# Completeness of von Neumann lattices of coherent states

## 1. Premises and statement

Consider one bosonic mode with $[a,a^\dagger]=1$ and orthonormal number states $|n\rangle$, $n=0,1,2,\dots$ A bar denotes complex conjugation, $z=x+iy$, and $d^2z=dx\,dy$. The displacement operators and the normalised coherent states are

$$D(z)=e^{za^\dagger-\bar z a},\qquad |z\rangle=D(z)|0\rangle=e^{-|z|^2/2}\sum_{n\ge 0}\frac{z^n}{\sqrt{n!}}\,|n\rangle. \tag{1}$$

The commutator of two such exponents is a number, so the Baker–Campbell–Hausdorff formula gives

$$D(\alpha)D(\beta)=e^{-i\,\mathrm{Im}(\bar\alpha\beta)}\,D(\alpha+\beta). \tag{2}$$

To connect the $z$ plane with phase space, take a canonical pair with $[\Phi,Q]=i\hbar$ and a scale constant $Z>0$, and set

$$a=\frac{\Phi+iZQ}{\sqrt{2\hbar Z}}. \tag{3}$$

Since $a|z\rangle=z|z\rangle$, the mean values in a coherent state are $\langle\Phi\rangle=\sqrt{2\hbar Z}\,x$ and $\langle Q\rangle=\sqrt{2\hbar/Z}\,y$. An area $S$ in the $z$ plane is therefore an area $2\hbar S$ in phase space, and $S=\pi$ corresponds to $2\pi\hbar$.

A **von Neumann lattice** is the set of coherent states $|\omega\rangle$ with $\omega$ in

$$\Lambda=\{m\omega_1+n\omega_2:\ m,n\in\mathbb Z\},\qquad S=\mathrm{Im}(\bar\omega_1\omega_2)>0,$$

where $S$ is the cell area. A set of states is **complete** if no nonzero vector is orthogonal to all of them. Equivalently, their finite linear combinations are dense in the Hilbert space. Remove $k\ge0$ distinct states from the lattice, with $k$ finite, and define the **defect** $\delta$ as the dimension of the space of vectors orthogonal to all the remaining states. Completeness means $\delta=0$.

**Theorem.** For any cell shape and any choice of the $k$ removed states,

$$\delta=\begin{cases}0, & S<\pi,\\ \max(k-1,\,0), & S=\pi,\\ \infty, & S>\pi.\end{cases} \tag{4}$$

Unitary maps preserve $\delta$. By (2), $D(z_0)$ shifts all lattice points by $z_0$ and changes the states by phases, so (4) also covers lattices that miss the origin. By (1), $e^{i\varphi a^\dagger a}|z\rangle=|e^{i\varphi}z\rangle$, so we may rotate the lattice until its first generator is real and positive:

$$\omega_1=\ell>0,\qquad \omega_2=\ell\tau,\qquad \tau_2\equiv\mathrm{Im}\,\tau>0,\qquad S=\ell^2\tau_2 .$$

## 2. Vectors as entire functions

To a vector $|\psi\rangle$ assign the function

$$f(z)=e^{|z|^2/2}\langle\psi|z\rangle=\sum_{n\ge0}f_nz^n,\qquad f_n=\frac{\langle\psi|n\rangle}{\sqrt{n!}}. \tag{5}$$

By the Cauchy–Schwarz inequality, the sum of the moduli of the terms is at most $\|\psi\|\,e^{|z|^2/2}$. The series thus converges for every $z$, and $f$ is entire.

For any entire function $f=\sum f_nz^n$, integration over the circle $|z|=r$ removes the cross terms of $|f|^2$ (Parseval's identity). With a radial weight $w(r)\ge0$, monotone convergence then allows the radial integration to be done term by term:

$$\int|f|^2\,w(|z|)\,d^2z=2\pi\sum_{n\ge0}|f_n|^2\int_0^\infty r^{2n+1}w(r)\,dr. \tag{6}$$

The two sides are finite or infinite together. For $w=e^{-r^2}$ the radial integral equals $n!/2$, so

$$\|\psi\|^2=\sum_{n\ge0}n!\,|f_n|^2=\frac1\pi\int|f(z)|^2e^{-|z|^2}\,d^2z. \tag{7}$$

Conversely, an entire function for which this integral is finite defines a normalisable vector through the coefficients in (5). The correspondence is one-to-one and antilinear, so it preserves the dimensions of subspaces.

By (5), $|\psi\rangle$ is orthogonal to $|\omega\rangle$ if and only if $f(\omega)=0$. Hence **the defect is the dimension of the space of entire functions that vanish at the retained lattice points and have a finite norm (7).**

## 3. An entire function whose zeros are the lattice

### Construction

Write $\nu=n+\tfrac12$ and define the theta series

$$\theta(u)=\sum_{n\in\mathbb Z}(-1)^n\,e^{i\pi\tau\nu^2+2\pi i\nu u}. \tag{8}$$

The factor $e^{-\pi\tau_2\nu^2}$ in the modulus of each term makes the series converge uniformly on bounded sets, so $\theta$ is entire. It is not identically zero, because its Fourier coefficients along the real axis are nonzero.

The substitution $n\to-n-1$ reverses both $\nu$ and $(-1)^n$. Therefore $\theta(-u)=-\theta(u)$, and $\theta(0)=0$. A shift of $u$ by $1$ multiplies each term by $e^{2\pi i\nu}=-1$. For a shift by $\tau$, complete the square in the exponent:

$$i\pi\tau\nu^2+2\pi i\nu(u+\tau)=i\pi\tau(\nu+1)^2+2\pi i(\nu+1)u-i\pi\tau-2\pi iu .$$

Relabelling $n+1$ as $n$ supplies a minus sign, and we obtain

$$\theta(u+1)=-\theta(u),\qquad \theta(u+\tau)=-e^{-i\pi\tau-2\pi iu}\,\theta(u). \tag{9}$$

### Zeros

The factors in (9) never vanish, so the zero at the origin is repeated at every point $m+n\tau$. To count all zeros, let $T=\theta'/\theta$. Equation (9) gives $T(u+1)=T(u)$ and $T(u+\tau)=T(u)-2\pi i$.

Integrate $T$ anticlockwise around the parallelogram with corners $u_0$, $u_0+1$, $u_0+1+\tau$, $u_0+\tau$, choosing $u_0$ so that no zero lies on the boundary. The two sides parallel to $\tau$ cancel, and the other two give

$$\oint T\,du=\int_{u_0}^{u_0+1}\big[T(u)-T(u+\tau)\big]\,du=2\pi i .$$

By the argument principle the parallelogram contains one zero, counted with multiplicity. It already contains one point $m+n\tau$. These points are thus simple zeros, and there are no others.

### Growth

Multiplication by an exponential leaves the zeros unchanged, so

$$g(z)=e^{\pi z^2/(2S)}\,\theta(z/\ell) \tag{10}$$

is entire, has a simple zero at each point of $\Lambda$, and is nonzero elsewhere. Using $\mathrm{Re}\,z^2=|z|^2-2y^2$, write its squared modulus as

$$|g(z)|^2=\rho(z)\,e^{\pi|z|^2/S},\qquad \rho(z)=e^{-2\pi y^2/S}\,|\theta(z/\ell)|^2. \tag{11}$$

The function $\rho$ has the periodicity of the lattice. Under $z\to z+\ell$, neither $y$ nor $|\theta|$ changes. Under $z\to z+\ell\tau$, equation (9) multiplies $|\theta|^2$ by $e^{2\pi\tau_2+4\pi y/\ell}$. At the same time $y\to y+\ell\tau_2$, which, with $S=\ell^2\tau_2$, multiplies the Gaussian by $e^{-2\pi\tau_2-4\pi y/\ell}$. The two factors cancel.

Because $\rho$ is continuous and periodic and a closed cell is compact, two properties follow:

- $\rho$ is bounded above on the whole plane.
- Outside open discs of any fixed radius around the lattice points, $\rho$ is bounded below by a positive constant.

## 4. Dividing out the zeros

Let $w_1,\dots,w_k$ be the removed lattice points and put $P(z)=\prod_{j=1}^k(z-w_j)$, with $P=1$ for $k=0$. The function $g/P$ is entire, and its zeros are the retained lattice points, each of them simple. An entire function $f$ therefore vanishes at the retained points if and only if

$$f=q\,\frac{g}{P}\quad\text{with }q\text{ entire}. \tag{12}$$

Inserting (11) and (12) into (7) gives

$$\|\psi\|^2=\frac1\pi\int|q(z)|^2\,\frac{\rho(z)}{|P(z)|^2}\,e^{\epsilon|z|^2}\,d^2z,\qquad \epsilon=\frac{\pi}{S}-1. \tag{13}$$

The defect is the dimension of the space of entire functions $q$ for which (13) is finite. The integrand equals the continuous function $|f|^2e^{-|z|^2}$, so the zeros of $P$ cause no divergence, and convergence is decided at large $|z|$. The cell area enters the exponential through $\epsilon$, which changes sign at $S=\pi$.

## 5. A lemma that removes the periodic factor

Since $\rho$ vanishes at the lattice points, it has no positive lower bound on the whole plane. The following lemma controls $q$ near those points by its values on surrounding rings.

**Lemma.** Let $\kappa\ge0$ be an integer and $W(z)=(1+|z|)^{-2\kappa}$. If $q$ is entire and $\int|q|^2\rho\,W\,d^2z$ is finite, then $q$ is a polynomial of degree at most $\kappa-2$. For $\kappa=0$ and $\kappa=1$ this means $q=0$.

**Step 1: away from the lattice points.** Choose $r_0>0$ so that the discs of radius $2r_0$ around the lattice points are disjoint. Let $E$ be the plane with the open discs of radius $r_0$ removed. On $E$ the function $\rho$ has a positive lower bound, so $\int_E|q|^2W\,d^2z$ is finite.

**Step 2: near a lattice point.** Expand $q=\sum_n d_n(z-\omega)^n$ about $\omega\in\Lambda$. Equation (6), centred on $\omega$ and with a weight equal to one inside radius $R$ and zero outside, gives

$$\int_{|z-\omega|<R}|q|^2\,d^2z=\pi\sum_{n\ge0}\frac{|d_n|^2R^{2n+2}}{n+1}.$$

Doubling $R$ multiplies each term by at least $4$. The integral of $|q|^2$ over the disc of radius $r_0$ is thus at most one third of its integral over the ring $r_0\le|z-\omega|<2r_0$. This ring lies in $E$.

**Step 3: restoring the weight.** Two points $z,z'$ of the larger disc are less than $4r_0$ apart, so $1+|z'|\le(1+|z|)(1+4r_0)$. Across that disc, $W$ therefore varies by at most the factor $K=(1+4r_0)^{2\kappa}$, which does not depend on $\omega$. The integral of $|q|^2W$ over each small disc is then at most $K/3$ times the integral over its ring. Summing over the disjoint rings gives

$$\int|q|^2W\,d^2z\le\Big(1+\frac K3\Big)\int_E|q|^2W\,d^2z<\infty .$$

**Step 4: counting powers.** Apply (6) to $q=\sum_nq_nz^n$ with the weight $W$. Each nonzero coefficient $q_n$ requires

$$\int_0^\infty\frac{r^{2n+1}}{(1+r)^{2\kappa}}\,dr<\infty. \tag{14}$$

At large $r$ the integrand behaves as $r^{2n+1-2\kappa}$, so (14) holds if and only if $2n+1-2\kappa<-1$. For integers this is $n\le\kappa-2$, which proves the lemma.

For the constant term, $n=0$, the step from $\kappa=1$ to $\kappa=2$ decides convergence. With $\kappa=1$ the integral up to radius $R$ is $\ln(1+R)-R/(1+R)$, which diverges as $R\to\infty$. With $\kappa=2$ the full integral equals $1/6$.

## 6. Proof of the theorem

### Large cells: $S>\pi$

Here $\epsilon<0$. Since $\rho$ is bounded, the decaying Gaussian makes (13) finite for every polynomial $q$. The choices $q=1,z,z^2,\dots$ give infinitely many linearly independent vectors orthogonal to the retained states. Thus $\delta=\infty$, and the lattice is incomplete even with no state removed.

### Small cells: $S<\pi$

Here $\epsilon>0$, so $|P|^2e^{-\epsilon|z|^2}$ is bounded above. Its reciprocal, which appears in (13), has a positive lower bound. A finite norm therefore implies that $\int|q|^2\rho\,d^2z$ is finite, and the lemma with $\kappa=0$ gives $q=0$. Thus $\delta=0$: the lattice is complete and stays complete after the removal of any finite number of states.

### Critical cells: $S=\pi$

Here $\epsilon=0$. Each factor of $P$ obeys $|z-w_j|\le\max(1,|w_j|)\,(1+|z|)$, so $1/|P|^2$ is at least a positive constant times $(1+|z|)^{-2k}$. If (13) is finite, the lemma applies with $\kappa=k$, and $q$ is a polynomial of degree at most $k-2$. For $k=0$ and $k=1$ this forces $q=0$, so $\delta=0$.

Conversely, let $k\ge2$ and let $q$ be any polynomial of degree at most $k-2$. At large $|z|$ the ratio $|q/P|^2$ is bounded by a constant times $|z|^{-4}$, which is integrable there. Since $\rho$ is bounded, (13) is finite. These polynomials form a space of dimension $k-1$, so $\delta=k-1$. This completes the proof of (4).

For $k=2$ the orthogonal vector is unique up to a factor, and its function is

$$f(z)=\frac{g(z)}{(z-w_1)(z-w_2)}. \tag{15}$$

**Result.** For one bosonic mode, the coherent states on a lattice of cell area $S$ are complete for $S\le\pi$, that is, for at least one state per phase-space area $2\pi\hbar$. They are incomplete for $S>\pi$. At $S=\pi$ the set stays complete after the removal of any one state and becomes incomplete after the removal of any two.

## 7. Numerical illustration: grid states of a cavity mode

### The model and its three lattices

Model one mode of a superconducting aluminium cavity as a lossless oscillator with flux $\Phi$, charge $Q$ and Hamiltonian $Q^2/(2C)+\Phi^2/(2L)$. With $Z=\sqrt{L/C}$ in (3), the operator $a^\dagger a$ counts photons. We take an assumed impedance of $Z$ = 50 Ω, so the numbers below belong to this model.

Put $\lambda=\sqrt{2\pi}$. By (2), exchanging $D(\alpha)$ and $D(\beta)$ produces the phase $e^{-2i\,\mathrm{Im}(\bar\alpha\beta)}$, so the **stabilisers** $D(\lambda)$ and $D(i\lambda)$ commute. Define the ideal **grid states** as their joint eigenstates, in the sense of distributions, with both eigenvalues equal to $1$.

The stabilisers shift the flux by $\Delta\Phi=\lambda\sqrt{2\hbar Z}$ and the charge by $\Delta Q=\lambda\sqrt{2\hbar/Z}$. These steps are 0.124 flux quanta $\pi\hbar/e$ and 32.1 elementary charges $e$. Their product is $4\pi\hbar$, twice the critical area.

The half steps $D(\lambda/2)$ and $D(i\lambda/2)$ commute with the stabilisers, square to them and anticommute with each other. They therefore act on grid states as the Pauli operators of a qubit. Define the logical zero as the grid state with eigenvalue $1$ under $D(i\lambda/2)$. This gives three lattices:

- The Pauli lattice, generated by $\lambda/2$ and $i\lambda/2$, has $S=\pi/2$. Its coherent states are complete after any finite number of removals.
- The logical-zero lattice, generated by $\lambda$ and $i\lambda/2$, has $S=\pi$. Its coherent states are complete with one state to spare.
- The stabiliser lattice, generated by $\lambda$ and $i\lambda$, has $S=2\pi$. Its coherent states are incomplete.

### Approximating one photon

Take the one-photon number state $|1\rangle$ as a target. Label the points $m\omega_1+n\omega_2$ with $|m|,|n|\le M$ as $z_j$, and form $|\phi\rangle=\sum_jc_j|z_j\rangle$. By (1), the fidelity is

$$F=\frac{|\langle1|\phi\rangle|^2}{\langle\phi|\phi\rangle}=\frac{|b^\dagger c|^2}{c^\dagger Gc},\qquad b_j=\bar z_je^{-|z_j|^2/2},\qquad G_{ij}=e^{\bar z_iz_j-|z_i|^2/2-|z_j|^2/2}.$$

Finitely many distinct coherent states are linearly independent, because their leading number-state components form a Vandermonde matrix up to nonzero factors. The Gram matrix $G$ is thus positive definite. By the Rayleigh–Ritz principle, the best fidelity $F_M$ is the largest eigenvalue of $bb^\dagger c=F\,Gc$.

| Lattice | $S$ | $1-F_1$ | $1-F_2$ |
|---|---|---|---|
| Pauli | $\pi/2$ | 0.0016 | 2.1 × 10⁻⁸ |
| Logical zero | $\pi$ | 0.222 | 0.0985 |
| Stabiliser | $2\pi$ | 0.9531 | 0.9530 |

In the first two rows, completeness guarantees that $1-F_M\to0$ as $M\to\infty$.

### A bound for the whole stabiliser lattice

For $S=2\pi$, take the vector $|\psi\rangle$ with $f=g$, which is orthogonal to every lattice state. It is then orthogonal to $|\phi\rangle$, and Bessel's inequality together with (5) gives

$$1-F\ge p\equiv\frac{|\langle\psi|1\rangle|^2}{\|\psi\|^2}=\frac{|g'(0)|^2}{\|\psi\|^2}. \tag{16}$$

Here $\tau=i$, $\ell=\lambda$ and $\epsilon=-\tfrac12$. Differentiating (10) at the origin gives

$$|g'(0)|^2=2\pi\Big[\sum_{n\in\mathbb Z}(-1)^n\,\nu\,e^{-\pi\nu^2}\Big]^2 .$$

For the norm, put $z=\lambda(s+it)$, so that $d^2z=2\pi\,ds\,dt$. Insert (8) and (11) into (13) with $q=P=1$ and $\nu'=n'+\tfrac12$:

$$\|\psi\|^2=2\sum_{n,n'}(-1)^{n-n'}\int e^{-\pi s^2+2\pi i(\nu-\nu')s}\,ds\int e^{-\pi t^2-\pi(t+\nu)^2-\pi(t+\nu')^2}\,dt .$$

Both integrals run over the real line. The first equals $e^{-\pi(\nu-\nu')^2}$. Completing the square in the second gives $3^{-1/2}e^{-\pi(\nu-\nu')^2/2-\pi(\nu+\nu')^2/6}$. Hence

$$\|\psi\|^2=\frac{2}{\sqrt3}\sum_{n,n'}(-1)^{n-n'}\,e^{-3\pi(n-n')^2/2-\pi(n+n'+1)^2/6}.$$

Summing over $-5\le n,n'\le4$ gives $|g'(0)|^2$ = 1.292 and $\|\psi\|^2$ = 1.363, so $p$ = 0.9476. Both stabiliser entries in the table lie above this value, as (16) requires.

Superpositions of coherent states on the Pauli lattice or the logical-zero lattice thus approach the one-photon state of the cavity mode arbitrarily closely. On the stabiliser lattice their fidelity with that state cannot exceed 0.0524, however many lattice states are used.

How does the attainable fidelity change as the cell area passes through $S=\pi$? The figure shows, for square lattices ($\tau=i$), the best fidelity $F_1$ with nine states and the upper bound for any number of states, which is $1$ for $S\le\pi$ and $1-p$ for $S>\pi$, with $p$ evaluated from (16) at each area; the points are $F_2$ for the three lattices of the table, including the rectangular logical-zero lattice. While $F_1$ falls smoothly through the critical area, the bound has a kink there and drops below $1$ as soon as the lattice becomes incomplete.

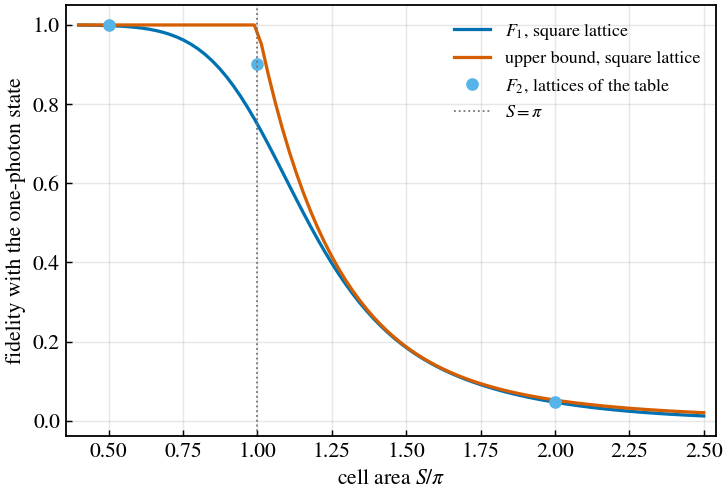

